\section*{Water-impurity threshold for nitride-to-oxide conversion}

Water in a mixture of ammonia and hydrogen can turn a metal nitride into an oxide. The problems below find the water pressure at which the Gibbs energy of this conversion changes sign, first for a general metal M and then for a model of TiN turning into TiO$_2$.

\subsection*{Premises and conventions}

\begin{itemize}
\item The nitride MN$_y$ and the oxide MO$_z$ are pure, separate solids, with $y>0$ and $z>0$. Their molar chemical potentials $\mu_{\mathrm{nit}}$ and $\mu_{\mathrm{ox}}$ are taken to depend on temperature alone.
\item The gases are ideal. The subscripts w, a, h and n stand for H$_2$O, NH$_3$, H$_2$ and N$_2$. A capital $P_i$ is a partial pressure, and $p_i=P_i/P^\circ$ is the reduced pressure, with $P^\circ=$ 100 kPa.
\item The gas flow holds the temperature $T$ and every partial pressure fixed while the solid reacts.
\item All reaction Gibbs energies are per mole of MN$_y$ converted, unless another basis is named. A superscript $\circ$ marks the value with every gas at $P^\circ$.
\item The nitride \emph{resists} a reaction if the Gibbs energy of that reaction is positive. This is a statement about driving force and contains no rate.
\end{itemize}

\subsection*{Problem 1: Balance the reaction}

One mole of MN$_y$ reacts with water to give MO$_z$, ammonia and hydrogen. Find all coefficients. When is hydrogen a product?

\textbf{Solution.} One mole of M enters, so one mole of MO$_z$ leaves. It holds $z$ moles of oxygen atoms, and all of them come from water, so $z$ moles of H$_2$O are used. The $y$ moles of nitrogen atoms leave as $y$ moles of NH$_3$.

Hydrogen atoms fix the last coefficient. Water brings in $2z$ moles of them and ammonia carries away $3y$. The remaining $2z-3y$ moles form $z-\tfrac32y$ moles of H$_2$:
\begin{equation}
\mathrm{MN}_y+z\,\mathrm{H_2O}\rightarrow \mathrm{MO}_z+y\,\mathrm{NH_3}+\left(z-\tfrac32y\right)\mathrm{H_2}.
\label{eq:balance}
\end{equation}
Hydrogen is a product if $z>\tfrac32y$, and it drops out if $z=\tfrac32y$. We take $z\ge\tfrac32y$ from here on.

The same condition follows from formal oxidation numbers. With N at $-3$ and O at $-2$, the metal goes from $+3y$ to $+2z$. It gives up $2z-3y$ electrons, and each H$_2$ formed from hydrogen at $+1$ takes up two of them.

\subsection*{Problem 2: Find the reaction Gibbs energy}

Express the Gibbs energy $\Delta G$ of reaction \eqref{eq:balance} through its standard value $\Delta G^\circ$ and the reduced pressures.

\textbf{Solution.} Let $\nu_i$ be the coefficient of species $i$, positive for products and negative for reactants. When the extent of reaction grows by $d\xi$, the amount of each species changes by $dn_i=\nu_i\,d\xi$. At fixed temperature and total pressure $dG=\sum_i\mu_i\,dn_i$, so the change per mole of reaction is
\begin{equation}
\Delta G=\sum_i\nu_i\mu_i
=\mu_{\mathrm{ox}}-\mu_{\mathrm{nit}}+y\mu_{\mathrm a}+\left(z-\tfrac32y\right)\mu_{\mathrm h}-z\mu_{\mathrm w}.
\label{eq:sum}
\end{equation}
An ideal gas has
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln p_i .
\label{eq:mu}
\end{equation}
We insert this for the three gases. The terms without a logarithm add up to
\begin{equation}
\Delta G^\circ=\mu_{\mathrm{ox}}-\mu_{\mathrm{nit}}+y\mu_{\mathrm a}^\circ+\left(z-\tfrac32y\right)\mu_{\mathrm h}^\circ-z\mu_{\mathrm w}^\circ ,
\end{equation}
and the logarithms combine into one:
\begin{equation}
\Delta G=\Delta G^\circ+RT\ln\frac{p_{\mathrm a}^{\,y}\,p_{\mathrm h}^{\,z-3y/2}}{p_{\mathrm w}^{\,z}} .
\label{eq:dg}
\end{equation}
The solids do not appear in the quotient, because each is pure. Ammonia raises $\Delta G$ and so protects the nitride against this reaction, as does hydrogen if $z>\tfrac32y$, while water lowers $\Delta G$.

\subsection*{Problem 3: Derive the water threshold}

For which water pressures does the nitride resist reaction \eqref{eq:balance}?

\textbf{Solution.} We require $\Delta G>0$ in \eqref{eq:dg} and move the water term to the other side:
\begin{equation}
z\ln p_{\mathrm w}<\frac{\Delta G^\circ}{RT}+y\ln p_{\mathrm a}+\left(z-\tfrac32y\right)\ln p_{\mathrm h}.
\end{equation}
The exponential function is increasing, so taking it on both sides keeps the inequality:
\begin{equation}
p_{\mathrm w}^{\,z}<\exp\!\left(\frac{\Delta G^\circ}{RT}\right)p_{\mathrm a}^{\,y}\,p_{\mathrm h}^{\,z-3y/2}.
\label{eq:main}
\end{equation}
This is the threshold condition. The exponent holds the \emph{standard} Gibbs energy $\Delta G^\circ$. The actual $\Delta G$ already contains the pressures and is zero at the threshold.

The $z$-th root gives the threshold pressure itself:
\begin{equation}
p_{\mathrm w}^*=\left[\exp\!\left(\frac{\Delta G^\circ}{RT}\right)p_{\mathrm a}^{\,y}\,p_{\mathrm h}^{\,z-3y/2}\right]^{1/z}.
\label{eq:pstar}
\end{equation}
With this definition \eqref{eq:dg} takes a short form:
\begin{equation}
\Delta G=zRT\ln\frac{p_{\mathrm w}^*}{p_{\mathrm w}} .
\label{eq:distance}
\end{equation}
The driving force thus measures the logarithmic distance from the threshold. At $p_{\mathrm w}=p_{\mathrm w}^*$ the two solids coexist. Above it the conversion lowers the Gibbs energy.

The sign in the exponent can be checked with all product gases at $P^\circ$. Then $p_{\mathrm w}^*=\exp(\Delta G^\circ/zRT)$. A reaction with negative $\Delta G^\circ$ favours the oxide even with water at $P^\circ$, so the water must be brought below $P^\circ$ to stop it, and the formula indeed gives $p_{\mathrm w}^*<1$.

\subsection*{Problem 4: See how process conditions move the threshold}

Find the effect on $p_{\mathrm w}^*$ of (a) the ammonia and hydrogen pressures, (b) the total pressure at fixed gas composition, and (c) the temperature at fixed partial pressures.

\textbf{Solution.} (a) The logarithm of \eqref{eq:pstar} is linear in $\ln p_{\mathrm a}$ and $\ln p_{\mathrm h}$, so
\begin{equation}
\frac{\partial\ln p_{\mathrm w}^*}{\partial\ln p_{\mathrm a}}=\frac yz,\qquad
\frac{\partial\ln p_{\mathrm w}^*}{\partial\ln p_{\mathrm h}}=1-\frac{3y}{2z}.
\end{equation}
For $y=1$ and $z=2$ the two exponents are $\tfrac12$ and $\tfrac14$. Four times the ammonia doubles the tolerated water pressure, while the same gain through hydrogen takes sixteen times as much hydrogen.

(b) Let $P_{\mathrm d}$ be the pressure of the dry gas, meaning all gases except water, and let $x_i=P_i/P_{\mathrm d}$ be fixed. A purity specification limits the ratio $r=P_{\mathrm w}/P_{\mathrm d}$. We put $p_i=x_iP_{\mathrm d}/P^\circ$ into \eqref{eq:pstar}. Under the root the dry pressure has the power $y+z-\tfrac32y=z-\tfrac12y$. After the root and the division by $P_{\mathrm d}$ there remains
\begin{equation}
r^*=\left[\exp\!\left(\frac{\Delta G^\circ}{RT}\right)x_{\mathrm a}^{\,y}\,x_{\mathrm h}^{\,z-3y/2}\right]^{1/z}\left(\frac{P_{\mathrm d}}{P^\circ}\right)^{-y/(2z)} .
\end{equation}
The tolerated water \emph{fraction} therefore rises when the whole gas is thinned out, although the tolerated water \emph{pressure} falls. The cause is the mole count: $z$ moles of gas react to give $z-\tfrac12y$ moles, so a lower pressure favours the nitride side.

(c) At fixed partial pressures the temperature enters \eqref{eq:pstar} through $\Delta G^\circ/RT$ alone. The Gibbs--Helmholtz relation $d(\Delta G^\circ/T)/dT=-\Delta H^\circ/T^2$, with the standard reaction enthalpy $\Delta H^\circ$, gives
\begin{equation}
\frac{\partial\ln p_{\mathrm w}^*}{\partial T}=-\frac{\Delta H^\circ}{zRT^2}.
\label{eq:temp}
\end{equation}
If the conversion is exothermic, heating raises the threshold.

\subsection*{Problem 5: Let the nitrogen leave as N$_2$}

The nitride can also react by
\begin{equation}
\mathrm{MN}_y+z\,\mathrm{H_2O}\rightarrow\mathrm{MO}_z+\tfrac y2\,\mathrm{N_2}+z\,\mathrm{H_2}.
\label{eq:n2}
\end{equation}
Find its threshold $p_{\mathrm w}^{\mathrm N}$ and compare it with $p_{\mathrm w}^*$.

\textbf{Solution.} Reaction \eqref{eq:n2} is reaction \eqref{eq:balance} followed by $y$ times the decomposition
\begin{equation}
\mathrm{NH_3}\rightarrow\tfrac12\mathrm{N_2}+\tfrac32\mathrm{H_2}.
\end{equation}
Per mole of ammonia the decomposition has the Gibbs energy
\begin{equation}
\Delta G_{\mathrm{dec}}=\Delta G_{\mathrm{dec}}^\circ+RT\ln\frac{p_{\mathrm n}^{1/2}\,p_{\mathrm h}^{3/2}}{p_{\mathrm a}} .
\label{eq:dec}
\end{equation}
Gibbs energies add when reactions add. With \eqref{eq:distance} the nitrogen route has
\begin{equation}
\Delta G_{\mathrm N}=zRT\ln\frac{p_{\mathrm w}^*}{p_{\mathrm w}}+y\,\Delta G_{\mathrm{dec}} .
\end{equation}
Setting this to zero gives
\begin{equation}
p_{\mathrm w}^{\mathrm N}=p_{\mathrm w}^*\exp\!\left(\frac{y\,\Delta G_{\mathrm{dec}}}{zRT}\right).
\label{eq:pn}
\end{equation}
Three cases follow.
\begin{itemize}
\item If ammonia is in equilibrium with nitrogen and hydrogen, $\Delta G_{\mathrm{dec}}=0$ and the thresholds coincide.
\item If the gas holds more ammonia than equilibrium allows, $\Delta G_{\mathrm{dec}}<0$ and the nitrogen route has the lower threshold.
\item If it holds less, $\Delta G_{\mathrm{dec}}>0$ and the ammonia route has the lower threshold.
\end{itemize}
A nitride that resists oxidation by every route must in particular satisfy \eqref{eq:main}. That condition is therefore necessary. It is not sufficient in the second case, unless the nitrogen route is blocked.

\subsection*{Problem 6: Separate bulk oxide from a thin skin}

A flat oxide layer of thickness $d$ forms on the nitride by reaction \eqref{eq:balance}. Replacing the bare nitride surface by an oxide surface and an oxide--nitride interface costs $\Delta\gamma$ per area, taken as independent of $d$. The oxide is unstrained and has the molar volume $V_{\mathrm m}$. Can a layer lower the Gibbs energy below the threshold?

\textbf{Solution.} An area $A$ of the layer holds $Ad/V_{\mathrm m}$ moles of oxide. Its Gibbs energy of formation per area is
\begin{equation}
\frac{G_{\mathrm{layer}}}{A}=\frac{d}{V_{\mathrm m}}\,\Delta G+\Delta\gamma .
\label{eq:layer}
\end{equation}
Above the threshold $\Delta G<0$. The first term then outweighs any fixed $\Delta\gamma$ once $d$ is large enough, so thick oxide is favoured. Below the threshold $\Delta G>0$, and each added thickness costs Gibbs energy. Condition \eqref{eq:main} therefore decides about bulk oxide whatever the value of $\Delta\gamma$.

A thin skin is a different matter. If $\Delta G>0$ but $\Delta\gamma<0$, expression \eqref{eq:layer} is negative for every thickness below
\begin{equation}
d_0=-\frac{\Delta\gamma\,V_{\mathrm m}}{\Delta G}
=-\frac{\Delta\gamma\,V_{\mathrm m}}{zRT\ln(p_{\mathrm w}^*/p_{\mathrm w})} .
\label{eq:skin}
\end{equation}
Such a skin has a lower Gibbs energy than the bare nitride, although the nitride resists bulk oxidation. The limit $d_0$ grows without bound as the water pressure approaches the threshold from below. If $\Delta\gamma\ge0$, no layer is favoured below the threshold.

\subsection*{Problem 7: Apply the threshold to TiN and TiO$_2$}

A TiN film is held at 650 K in 100 Pa of ammonia, 100 Pa of hydrogen and 100 Pa of nitrogen. The gas carries 50 parts of water per million parts of dry gas, counted by pressure. The model uses four assumed parameters:
\begin{itemize}
\item a standard enthalpy $\Delta H^\circ$ of −170 kJ/mol and a standard entropy $\Delta S^\circ$ of −100 J/(mol K) for the conversion with ammonia as product, both independent of temperature;
\item a standard Gibbs energy $\Delta G_{\mathrm{dec}}^\circ$ of −20 kJ per mole of ammonia decomposed, at the film temperature;
\item a surface term $\Delta\gamma$ of −0.5 J/m$^2$.
\end{itemize}
(a) Does the film resist bulk oxidation with ammonia as product? (b) How little ammonia, or how low a temperature, would bring it to the threshold? (c) What changes if N$_2$ can form? (d) How thick a rutile skin can lower the Gibbs energy if N$_2$ cannot form?

\textbf{Solution.} (a) Here $y=1$ and $z=2$, so \eqref{eq:balance} reads
\begin{equation}
\mathrm{TiN}+2\,\mathrm{H_2O}\rightarrow\mathrm{TiO_2}+\mathrm{NH_3}+\tfrac12\mathrm{H_2},
\end{equation}
and the condition is
\begin{equation}
p_{\mathrm w}^2<\exp\!\left(\frac{\Delta G^\circ}{RT}\right)p_{\mathrm a}\,p_{\mathrm h}^{1/2}.
\label{eq:tin}
\end{equation}
The standard Gibbs energy $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ is −105 kJ/mol, and the exponential factor is 3.65 × 10⁻⁹. The threshold pressure $P_{\mathrm w}^*=P^\circ p_{\mathrm w}^*$ comes to 0.0340 Pa, or 113 parts per million of the dry gas.

The water in the gas has a pressure of 0.0150 Pa. This is below the threshold, so the model film resists the ammonia route. By \eqref{eq:distance} the conversion would cost 8.84 kJ/mol.

(b) At fixed water and hydrogen pressures, \eqref{eq:tin} makes the least ammonia pressure proportional to $p_{\mathrm w}^2$:
\begin{equation}
P_{\mathrm a}^{\min}=P_{\mathrm a}\left(\frac{P_{\mathrm w}}{P_{\mathrm w}^*}\right)^2 .
\end{equation}
This gives 19.5 Pa.

For the temperature we keep all partial pressures and set $\Delta G=0$ in \eqref{eq:dg}:
\begin{equation}
T_0=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln Q},\qquad
Q=\frac{p_{\mathrm a}\,p_{\mathrm h}^{1/2}}{p_{\mathrm w}^2}.
\end{equation}
The result is 618 K. The model conversion is exothermic, so by \eqref{eq:temp} the film resists above $T_0$, and cooling it below $T_0$ in the same gas favours the oxide.

(c) Equation \eqref{eq:dec} gives $\Delta G_{\mathrm{dec}}$ as −57.3 kJ/mol. It is negative, so the nitrogen route has the lower threshold. From \eqref{eq:pn} it is 1.69 × 10⁻⁴ Pa, or 0.563 parts per million. The water in the gas exceeds this value. The model film is thus safe from bulk oxidation by the ammonia route but not by the nitrogen route, and a gas specification that covers both must use the lower threshold.

The comparison of the two thresholds in part (c) is plotted here against the ammonia pressure, at 650 K with 100 Pa of hydrogen and 100 Pa of nitrogen; the horizontal line marks the water pressure of 0.0150 Pa from part (a). The ammonia-route threshold rises with the ammonia pressure, while the nitrogen-route threshold stays constant and lies below the water line throughout. The thresholds coincide at 0.00247 Pa of ammonia, where $\Delta G_{\mathrm{dec}}=0$; with more ammonia the nitrogen route has the lower threshold, and with less the ammonia route does.

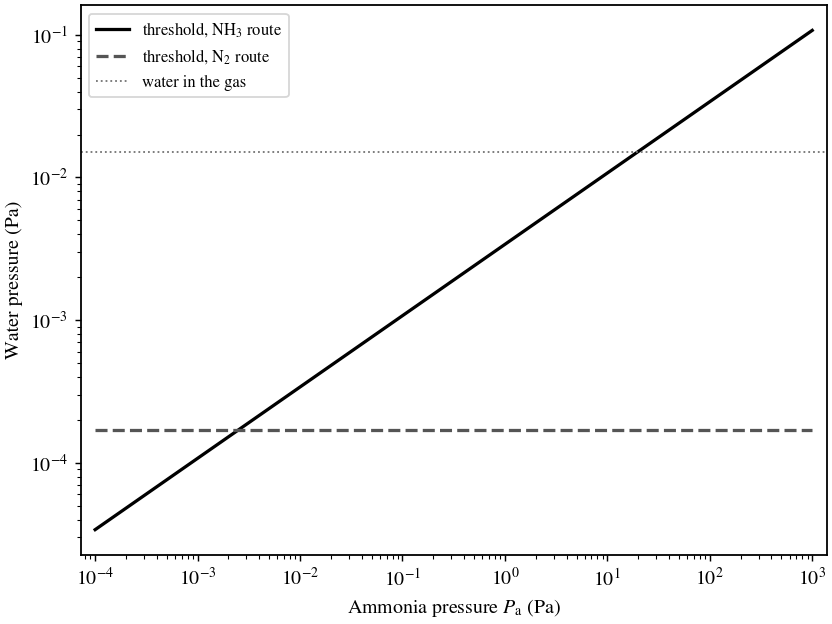

(d) The tetragonal rutile cell holds two formula units, so its molar volume is
\begin{equation}
V_{\mathrm m}=\tfrac12N_{\mathrm A}a^2c .
\end{equation}
The compiled lattice constants at 295 K are $a=$ 4.59308 \AA{} and $c=$ 2.95889 \AA{} (Burdett 1987). They give 18.8 cm$^3$/mol, which the model also uses at the film temperature. With the cost $\Delta G$ from part (a), equation \eqref{eq:skin} yields $d_0=$ 1.06 nm. In the model, a rutile skin thinner than this has a lower Gibbs energy than bare TiN, while thick oxide has a higher one.